Question: Three singlets where I expected two: how do I extract K and the stress splitting of an e² centre?

I am working through an exercise on a model point defect in a semiconductor. The centre has C3v symmetry when the crystal is unstressed, and two electrons occupy a localized e doublet. In the exercise the crystal is under a static stress of unknown strength, which lifts the degeneracy of the two orbitals. Spin-orbit coupling is left out.

The data are the energies of three singlet levels, counted from the triplet of the same configuration, with the nuclei at the same fixed positions. They were made for the exercise and rounded to whole meV:

E1 = 385 meV
E2 = 418 meV
E3 = 879 meV

Each value has an independent standard uncertainty σ = 4 meV, rounding included, and no bias.

I know that the unstressed centre should have a ¹E level at 2·K and a ¹A₁ level at 4·K above the ³A₂ triplet, where K is the exchange integral. So I took the lower two levels as a split ¹E. Half of their average gives K = 200.8 meV. A quarter of the top level gives K = 219.8 meV. The two results differ by more than ten times the standard error of their difference.

What is K, how large is the splitting of the orbitals, and where would the singlets lie without stress? I also need the errors of these results.

Answer

Your two estimates are shifted in opposite directions by the stress. The singlet energies have to be worked out with the stress in place, and the resulting formulas can then be inverted by hand.

1. What symmetry says about the integrals

Let x and y be the two real, orthonormal orbitals of the doublet. Write

(ab|cd) = ∫∫ a(1) b(1) v(1,2) c(2) d(2),

where v is the Coulomb repulsion, and name

U = (xx|xx), J = (xx|yy), K = (xy|xy).

K is the Coulomb self-energy of the charge distribution xy, hence K > 0.

Form three combinations of orbital products:

n = xx + yy, p = xx − yy, q = 2xy.

A rotation of the orbital pair by an angle φ leaves n unchanged and turns the other two into

p′ = p cos 2φ + q sin 2φ
q′ = −p sin 2φ + q cos 2φ.

The centre has a mirror plane that keeps x and reverses y. It reverses q, so (n|q) = 0 and (p|q) = 0. The threefold rotation, φ = 2π/3, must leave every integral unchanged. For (n|p) this gives

(n|p) = (n|p) cos 2φ.

Since cos 2φ = −1/2, (n|p) = 0. Written out, (xx|xx) = (yy|yy), so U serves both orbitals. For (p|p) the rotation gives

(p|p) = (p|p) cos² 2φ + (q|q) sin² 2φ.

Since sin 2φ is not zero, (p|p) = (q|q). The left side is 2·(U − J) and the right side is 4·K. Therefore

U = J + 2·K.

Two consequences follow. First, with (p|p) = (q|q) and all cross terms zero, a rotation of the pair by any angle leaves U, J and K unchanged. Second, the argument carries over to an axial molecule, whose symmetry operations include the ones used here. The π_g² configuration of O₂ at fixed nuclei thus has the same pattern, with its own J and K: ³Σg⁻ at J − K, ¹Δg at J + K and ¹Σg⁺ at J + 3·K, once the levels of section 2 are in hand.

2. The unstressed levels

Energies are counted from the sum of the two orbital energies. I keep the orbitals frozen and leave out mixing with other configurations.

The triplet has the antisymmetric spatial function (xy − yx)/√2. In such a function the first letter belongs to electron 1 and the second to electron 2. Its repulsion energy is J − K.

There are three symmetric functions, which go with the singlet spin state:

(xy + yx)/√2 has energy J + K
(xx − yy)/√2 has energy U − K = J + K
(xx + yy)/√2 has energy U + K = J + 3·K

The first two form ¹E and the third is ¹A₁. Above the triplet they lie at 2·K and 4·K, as you wrote. The degeneracy of the first two rests on U = J + 2·K.

3. The levels under stress

Take the stress as a spin-independent, real one-electron term that acts within the doublet and leaves the orbitals' shapes alone. The part that shifts both orbitals equally moves all levels of the configuration together and drops out of the gaps. What remains is a traceless symmetric matrix in x and y. A rotation of the pair diagonalises it, and by section 1 that rotation leaves U, J and K unchanged. Call the upper orbital x, at +δ/2, and the lower one y, at −δ/2. The splitting of the orbitals is then δ ≥ 0.

The triplet and the singlet (xy + yx)/√2 hold one electron in each orbital, so δ cancels in both. The gap between them stays 2·K.

The closed-shell functions xx and yy shift by +δ and −δ, and the repulsion couples them with the matrix element K. Above the triplet, their matrix is

| 3·K + δ    K       |
| K          3·K − δ |

because U − (J − K) = 3·K. Its eigenvalues are 3·K ± S, with

S = √(K² + δ²).

Since S ≥ K, the order of the three singlets is settled:

E1 = 3·K − S
E2 = 2·K
E3 = 3·K + S

This explains your discrepancy. Half the average of the lower two levels is K − (S − K)/4, and a quarter of the top level is K + (S − K)/4. One is too low and the other too high by the same amount.

4. Inverting the data

There are three data and two unknowns. The formulas are linear in K and S, so I fit those first and obtain δ afterwards. With equal, independent errors, least squares minimises

(E1 − 3·K + S)² + (E2 − 2·K)² + (E3 − 3·K − S)².

Setting the derivatives with respect to K and S to zero gives two equations. The products of K with S cancel between the first and third terms, so the equations separate:

K = (3E1 + 2E2 + 3E3)/22
S = (E3 − E1)/2

With your numbers,

K = 210.4 meV
S = 247.0 meV

and from these

δ = √(S² − K²) = 129.4 meV.

The amount (S − K)/4 by which each of your estimates is off comes to 9.2 meV.

5. Do the data fit the model?

Eliminating K and S from the three formulas leaves one condition on the levels:

C = E1 − 3E2 + E3 = 0.

The data give C = 10.0 meV. The variances add with the squares of the coefficients, 1 + 9 + 1 = 11, so the standard error of C is σ√11 = 13.3 meV. The deviation is smaller than one standard error, and the data do not contradict the model.

The fit spreads this deviation over the levels in the proportions 1 : −3 : 1. The residuals, data minus fit, are C/11, −3·C/11 and C/11:

E1: 0.9 meV
E2: -2.7 meV
E3: 0.9 meV

6. Errors of K and S

Insert the data errors into the two linear formulas. For K the squared coefficients sum to (9 + 4 + 9)/22² = 1/22. For S they sum to 1/2. Hence

σ_K = σ/√22 = 0.85 meV
σ_S = σ/√2 = 2.8 meV.

The covariance of K and S is proportional to 3·(−1) + 2·0 + 3·1 = 0, so their errors are uncorrelated. K comes out with a smaller error than any single datum because the levels depend on it through the factors 3, 2 and 3.

7. Error of the orbital splitting

From δ² = S² − K², small changes obey

δ dδ = S dS − K dK.

Since the errors of S and K are uncorrelated, to first order

σ_δ = (σ/δ) √(S²/2 + K²/22) = 5.6 meV.

The contribution of each level follows from the formulas for K and S:

∂δ/∂E1 = −(S/2 + 3·K/22)/δ = -1.18
∂δ/∂E2 = −K/(11δ) = -0.15
∂δ/∂E3 = (S/2 − 3·K/22)/δ = 0.73

The lowest singlet has the largest coefficient. If you can remeasure one level to improve δ, an equal reduction of its variance helps most at E1.

The first-order result can be compared with an interval built from δ² itself. The standard error of δ² is 2δσ_δ. Taking the square roots of δ² minus and plus this error gives an interval from 123.7 to 134.9 meV. Its ends lie within half a meV of δ − σ_δ and δ + σ_δ, so the symmetric error bar describes this interval to that accuracy.

8. Why a small splitting is hard to see

The factor 1/δ in σ_δ has a simple origin. The lowest singlet lies below 2·K by

S − K = δ²/(S + K),

which is quadratic in δ for small δ. The orbitals split linearly with the stress term, while the ¹E level has no linear splitting.

The lower two singlets start together at δ = 0 and separate only slowly, as the lowest one bends down from a level start; the top one rises by the same amount. The curves give the three singlet energies above the triplet against δ, with K held at the fitted 210.4 meV. The points are your three levels, placed at the fitted δ = 129.4 meV.

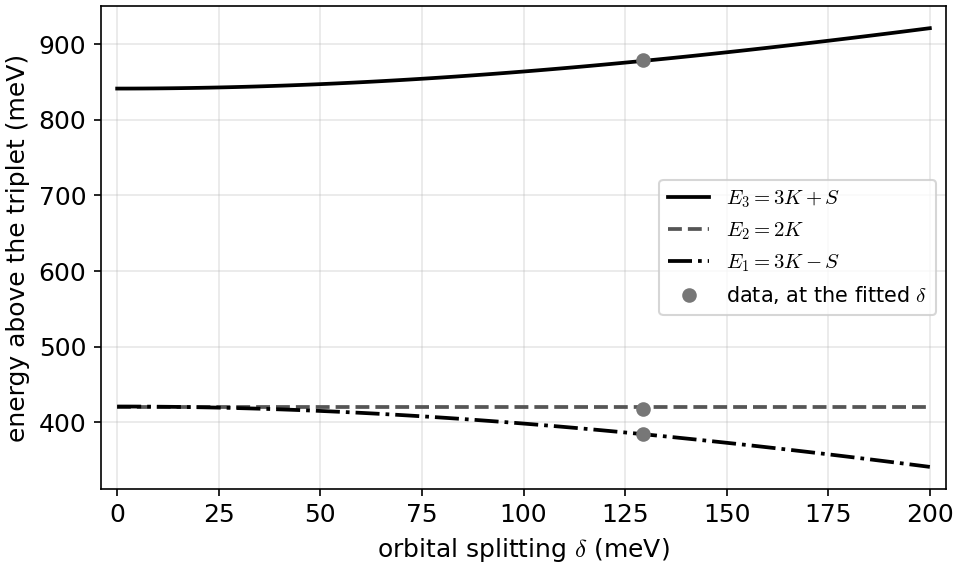

Suppose the true δ were zero, with the same K and σ. Then S = K, and to first order the standard error of the inferred δ² would be

2σK √(1/2 + 1/22) = 2σK √(6/11).

A real splitting whose square equals this error is δ = 35.3 meV. It lowers the bottom singlet by 2.9 meV, which is less than σ. With your uncertainty, then, an orbital splitting several times larger than σ can remain hidden. Your inferred δ is well above that value.

9. What if the triplet energy is off?

So far the three gaps had independent errors. An error in the triplet energy would enter all of them at once. If every gap is too large by the same amount b, then S is unaffected, K comes out too large by 8b/22 = 4b/11, and C shifts by −b. To first order δ comes out too small by 4bK/(11δ).

You can remove this risk by using the spacings between singlets:

E2 − E1 = S − K
E3 − E2 = S + K

Their half-difference gives K, and their product gives δ²:

K = (E1 − 2E2 + E3)/2 = 214.0 meV
δ = √((E2 − E1)(E3 − E2)) = 123.3 meV

The price is a larger statistical error. For K it is σ√(3/2) = 4.9 meV. For δ, write A = E2 − E1 and B = E3 − E2. Differentiating δ² = AB with respect to the three levels gives

σ_δ = σ √(A² + B² + (B − A)²)/(2δ) = 10.2 meV.

Both values agree with the full fit within these errors. Since the stated uncertainties are independent, I keep the full fit.

10. The levels without stress, and the character of the lowest singlet

Removing the stress means setting δ = 0 at the same K. The singlets then lie above ³A₂ at

¹E: 2·K = 420.7 ± 1.7 meV
¹A₁: 4·K = 841.5 ± 3.4 meV.

These two errors are fully correlated, because both come from K. Neither level requires δ, so the larger relative error of the splitting does not enter.

The fit also fixes the composition of the lowest singlet under stress. The eigenvector of the matrix in section 3 for the eigenvalue 3·K − S has the weight

w = (1 + δ/S)/2

on the function yy, with both electrons in the lower orbital. At δ = 0 this is 1/2, as it must be for (xx − yy)/√2. Your data give w = 0.762. Writing δ/S = √(1 − K²/S²) and differentiating,

σ_w = (K²/(2δS)) √(σ_K²/K² + σ_S²/S²) = 0.008.

Collected, with one standard error each:

exchange integral K = 210.4 ± 0.9 meV
orbital splitting δ = 129.4 ± 5.6 meV
weight of yy in the lowest singlet w = 0.762 ± 0.008

J does not appear in this list. It shifts the triplet and all three singlets by the same amount, so no set of gaps within the e² configuration can determine it.